\section*{The relativistic magic angle for core-loss spectra of wurtzite GaN}

In wurtzite GaN (space group 186) the N K-edge signal can depend on the angle between the $c$ axis and the electron beam. At a given energy loss, a circular collection aperture of one particular semi-angle, the magic angle $\beta_m$, removes this dependence. Two derivations of $\beta_m$ follow, for a beam of kinetic energy 80 keV.

\subsection*{Conventions and result}

The beam runs along $z$ with speed $v$, wave number $k$ and Lorentz factor $\gamma=(1-v^2/c^2)^{-1/2}$. The fast electron loses the energy $E=\hbar\omega$ and transfers the momentum $\hbar\mathbf q$ to the crystal. The scattering angle $\theta$ is small and $E$ is small against the beam energy, so that
\begin{equation}
q_\perp=k\theta,\qquad q_z=\frac{\omega}{v}=k\theta_E,\qquad \theta_E=\frac{E}{\gamma m v^2}.
\end{equation}
Here $m$ is the electron rest mass and $\hbar k=\gamma m v$. The letter $\beta$ denotes the collection semi-angle, not $v/c$.

The core electron goes from the state $i$ to final states $f$ with dipole matrix elements $\mathbf r_{fi}$. The spectrum is governed by the real symmetric tensor
\begin{equation}
S_{ab}(E)=\sum_f \mathrm{Re}\,(r_{a,fi}^{*}\,r_{b,fi})\,\delta(E_f-E_i-E),
\end{equation}
summed over the N sites. The sixfold screw axis of wurtzite leaves two independent components, $S_\parallel$ along $c$ and $S_\perp$ across it.

The result to be derived is
\begin{equation}
\ln(1+x)=\kappa\,\frac{x}{1+x},\qquad \kappa=1+\frac{2}{\gamma^2},\qquad x=\left(\frac{\gamma\beta_m}{\theta_E}\right)^2 .
\end{equation}

This equation has one positive root. Let $F(x)=\ln(1+x)-\kappa x/(1+x)$. Then $F(0)=0$ and
\begin{equation}
F'(x)=\frac{x+1-\kappa}{(1+x)^2}.
\end{equation}
Since $\kappa>1$, $F$ falls from zero until $x=\kappa-1$ and then rises without bound, crossing zero once. With $y=1+x$ the condition becomes $(-\kappa/y)\,e^{-\kappa/y}=-\kappa e^{-\kappa}$. The principal branch $W_0$ of the Lambert function selects the root with $y>\kappa$:
\begin{equation}
x=-1-\frac{\kappa}{W_0(-\kappa e^{-\kappa})},\qquad \beta_m=\frac{\theta_E}{\gamma}\sqrt{x}.
\end{equation}

\subsection*{Route 1: potentials and the golden rule}

\textbf{Step 1: potentials.} A transition of the fast electron between plane waves produces a charge density varying as $e^{i(\mathbf q\cdot\mathbf r-\omega t)}$. To leading order in the angle and the loss, its current density is $\mathbf v$ times this charge density. In the Lorenz gauge, with propagation as in vacuum,
\begin{equation}
\phi_q\propto\frac{1}{q^2-\omega^2/c^2},\qquad \mathbf A_q=\frac{\mathbf v}{c^2}\,\phi_q .
\end{equation}

\textbf{Step 2: coupling.} A target electron of charge $-e$ has the Hamiltonian $(\mathbf p+e\mathbf A)^2/2m-e\phi$ plus its crystal potential. To first order in the fields, and to lowest order in $\mathbf q\cdot\mathbf r$ in the term with $\mathbf A$, the matrix element is
\begin{equation}
M_{fi}=-e\phi_q\,\langle f|\,e^{i\mathbf q\cdot\mathbf r}-\frac{\mathbf v\cdot\mathbf p}{mc^2}\,|i\rangle .
\end{equation}

\textbf{Step 3: dipole limit.} The states are orthogonal, so the first term gives $i\mathbf q\cdot\mathbf r_{fi}$. For a local crystal potential, $[\mathbf r,H]=i\hbar\mathbf p/m$, which gives $\mathbf p_{fi}=im\omega\,\mathbf r_{fi}$. The two terms combine into
\begin{equation}
M_{fi}=-ie\phi_q\,\mathbf q'\cdot\mathbf r_{fi},\qquad \mathbf q'=\mathbf q-\frac{\omega\mathbf v}{c^2}.
\end{equation}
With $\omega=q_zv$, the longitudinal component is $q'_z=q_z(1-v^2/c^2)=q_z/\gamma^2$, while $\mathbf q'_\perp=\mathbf q_\perp$. The same substitution turns the denominator of $\phi_q$ into $q_\perp^2+q_z^2/\gamma^2$. The golden rule then gives
\begin{equation}
\frac{d\sigma}{d\Omega}\propto\sum_f\frac{|\mathbf q'\cdot\mathbf r_{fi}|^2}{(\theta^2+\theta_E^2/\gamma^2)^2}.
\end{equation}

\textbf{Step 4: tilted crystal.} Let the $c$ axis make the angle $\chi$ with the beam, and let $\hat{\mathbf c}$ be the unit vector along it. The numerator summed over final states is
\begin{equation}
S_\perp q'^2+(S_\parallel-S_\perp)(\mathbf q'\cdot\hat{\mathbf c})^2 .
\end{equation}
Averaging over the azimuth of $\mathbf q_\perp$ removes the cross term and leaves
\begin{equation}
\overline{(\mathbf q'\cdot\hat{\mathbf c})^2}=\tfrac12 q_\perp^2\sin^2\chi+\frac{q_z^2}{\gamma^4}\cos^2\chi .
\end{equation}

\textbf{Step 5: aperture.} The integral over a circular aperture of semi-angle $\beta$ contains two weights. For any $\beta$, write $x=(\gamma\beta/\theta_E)^2$:
\begin{equation}
P=\int_0^\beta\frac{\theta^3\,d\theta}{(\theta^2+\theta_E^2/\gamma^2)^2}=\frac12\left[\ln(1+x)-\frac{x}{1+x}\right],
\end{equation}
\begin{equation}
L=\frac{\theta_E^2}{\gamma^4}\int_0^\beta\frac{\theta\,d\theta}{(\theta^2+\theta_E^2/\gamma^2)^2}=\frac{1}{2\gamma^2}\,\frac{x}{1+x}.
\end{equation}
The collected signal is
\begin{equation}
I(\chi)\propto S_\perp(P+L)+(S_\parallel-S_\perp)\left[\tfrac12P+\left(L-\tfrac12P\right)\cos^2\chi\right].
\end{equation}
For $S_\parallel\ne S_\perp$ the dependence on $\chi$ vanishes when $P=2L$. Inserting the integrals gives $\ln(1+x)=(1+2/\gamma^2)\,x/(1+x)$, the stated condition. At the energy loss for which $P=2L$, the signal is proportional to $L(2S_\perp+S_\parallel)$, and so to the trace of $S_{ab}$ at that loss.

\subsection*{Route 2: the Coulomb field seen from the moving frame}

\textbf{Step 1: rest frame.} In the frame moving with the fast electron, its field is electrostatic. A Fourier component with wave vector $\mathbf K=(\mathbf q_\perp,K_z)$ has an electric field proportional to $\mathbf K/K^2$ and no magnetic field. Its phase contains $K_z\gamma(z-vt)$ in laboratory coordinates. Hence $q_z=\gamma K_z$ and $\omega=q_zv$, so $K_z=\omega/(\gamma v)$ is fixed by the energy loss.

\textbf{Step 2: laboratory field.} A Lorentz transformation along $z$ leaves the longitudinal electric field unchanged and multiplies the transverse field by $\gamma$:
\begin{equation}
\mathbf E\propto\frac{(\gamma\mathbf q_\perp,\;K_z)}{K^2}.
\end{equation}
Let $\alpha$ be the angle between $\mathbf K$ and the beam. It is tied to the scattering angle by
\begin{equation}
\tan\alpha=\frac{q_\perp}{K_z}=\frac{\gamma\theta}{\theta_E}.
\end{equation}

\textbf{Step 3: from field to angular distribution.} A target dipole couples to the field through $-\mathbf d\cdot\mathbf E$. For a fast electron passing at the transverse position $\mathbf R$, each field component gives an excitation amplitude proportional to $(\mathbf E\cdot\mathbf r_{fi})\,e^{-i\mathbf q_\perp\cdot\mathbf R}$. This factor multiplies the incident plane wave and deflects it by $-\hbar\mathbf q_\perp$. The probability of scattering through $\theta=q_\perp/k$ is therefore proportional to $\sum_f|\mathbf E\cdot\mathbf r_{fi}|^2$.

\textbf{Step 4: field tensor.} With $K=K_z/\cos\alpha$, the area element and the factor $1/K^2$ combine to
\begin{equation}
\frac{q_\perp\,dq_\perp}{K^2}=\tan\alpha\,d\alpha .
\end{equation}
Integrated over the aperture, the products $E_aE_b$ form a diagonal tensor with entries $(W_t,W_t,W_l)$. Its edge lies at $\alpha_m$, and
\begin{equation}
W_t=\frac{\gamma^2}{2}\int_0^{\alpha_m}\tan\alpha\,\sin^2\alpha\,d\alpha=\frac{\gamma^2}{2}\left[-\ln\cos\alpha_m-\tfrac12\sin^2\alpha_m\right],
\end{equation}
\begin{equation}
W_l=\int_0^{\alpha_m}\tan\alpha\,\cos^2\alpha\,d\alpha=\tfrac12\sin^2\alpha_m .
\end{equation}

\textbf{Step 5: isotropy.} The signal is
\begin{equation}
I\propto W_t\,\mathrm{tr}\,S+(W_l-W_t)\,S_{zz}.
\end{equation}
The trace does not change when the crystal is turned, whereas $S_{zz}$ does if $S_\parallel\ne S_\perp$. Orientation independence thus requires $W_t=W_l$, or
\begin{equation}
-2\ln\cos\alpha_m=\left(1+\frac{2}{\gamma^2}\right)\sin^2\alpha_m .
\end{equation}
Setting $x=\tan^2\alpha_m=(\gamma\beta_m/\theta_E)^2$ gives $-2\ln\cos\alpha_m=\ln(1+x)$ and $\sin^2\alpha_m=x/(1+x)$. The condition of Route 1 is recovered.

\subsection*{Numbers for the N K edge}

The edge is represented by an assumed energy loss of 400 eV. The angles in milliradians below belong to this model value; the ratio $\beta_m/\theta_E$ depends on the beam energy alone.

\begin{center}
\begin{tabular}{ccccc}
Beam energy (keV) & $\gamma$ & $\theta_E$ (mrad) & $\beta_m/\theta_E$ & $\beta_m$ (mrad)\\
\hline
80 & 1.157 & 2.68 & 2.49 & 6.66\\
200 & 1.391 & 1.16 & 1.46 & 1.70\\
300 & 1.587 & 0.818 & 1.04 & 0.848\\
\end{tabular}
\end{center}

In the nonrelativistic limit $\gamma\to1$, $\kappa=3$ and $\beta_m=3.98\,\theta_E$. As $\gamma$ grows, $\kappa$ falls, which raises $F$ at every positive $x$ and moves its root to smaller $x$. The ratio $\beta_m/\theta_E=\sqrt{x}/\gamma$ therefore decreases with beam energy.

The relativistic ratio $\beta_m/\theta_E$ is compared with its nonrelativistic limit as a function of beam energy; neither depends on the energy loss. The gap between them widens with beam energy: the relativistic ratio is 2.49 at 80 keV and 1.04 at 300 keV, while the limit stays at 3.98.

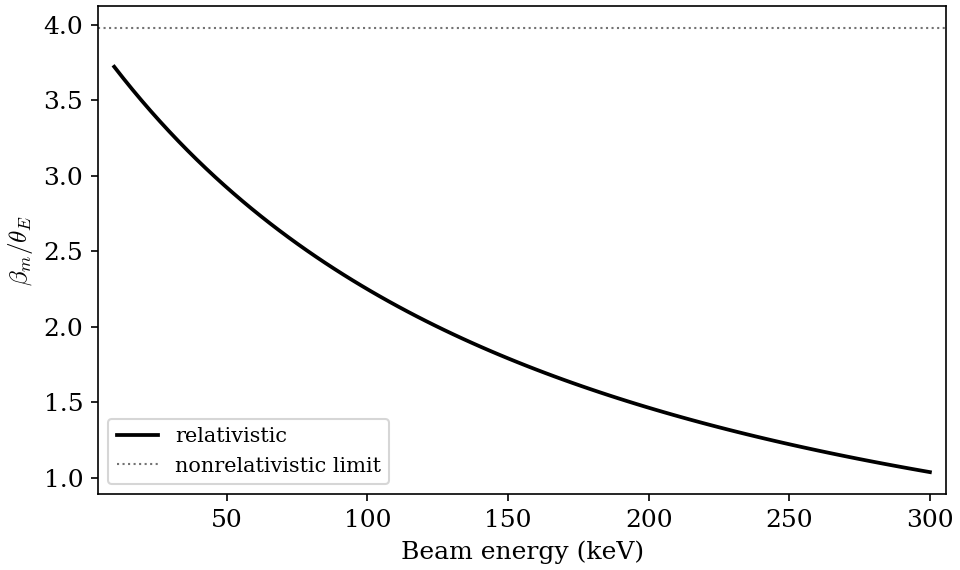

To see what a wrong aperture does, take an assumed ratio $S_\parallel/S_\perp=2$ at one energy in the spectrum. Route 1 gives the ratio of the signal with $c$ along the beam to that with $c$ across it:
\begin{equation}
\frac{I_{\mathrm{along}}}{I_{\mathrm{across}}}=\frac{S_\perp P+S_\parallel L}{S_\perp(P/2+L)+S_\parallel P/2}.
\end{equation}

At 80 keV the values are:

\begin{center}
\begin{tabular}{lcc}
Aperture & Semi-angle (mrad) & $I_{\mathrm{along}}/I_{\mathrm{across}}$\\
\hline
half the magic angle & 3.33 & 1.24\\
magic angle & 6.66 & 1.00\\
nonrelativistic formula & 10.7 & 0.909\\
\end{tabular}
\end{center}

Below the magic angle $F<0$, so $P<2L$ and the signal overweights $S_\parallel$ when $c$ lies along the beam. Above it the sign reverses. The nonrelativistic formula sets the aperture too wide and leaves an orientation dependence of this second kind.

\subsection*{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item The illumination is parallel, and the aperture is circular, centred on the beam and uniformly transmitting.
\item Each fast electron scatters once, without Bragg scattering before or after the loss.
\item The dipole limit holds, and the fields propagate as in vacuum, without screening by the crystal.
\item The loss is small against the beam energy, and $\theta^2\ll2\theta_E$. The second premise lets the angular contribution $k\theta^2/2$ to $q_z$ be dropped. At the magic angle for 80 keV, $\beta_m^2/(2\theta_E)$ is 0.0083.
\end{itemize}

Route 1 further assumes a nonrelativistic target electron in a local potential, because it converts $\mathbf p_{fi}$ into $\mathbf r_{fi}$. It treats the fast electron through plane-wave transitions and keeps terms linear in the potentials.

Route 2 assumes that the fast electron keeps a straight path and constant speed while its field acts. It takes the target coupling as $-\mathbf d\cdot\mathbf E$ from the start and to first order, so it needs neither a gauge choice nor the relation between $\mathbf p_{fi}$ and $\mathbf r_{fi}$. The angular distribution follows from the phase that the excitation amplitude imprints on the incident wave.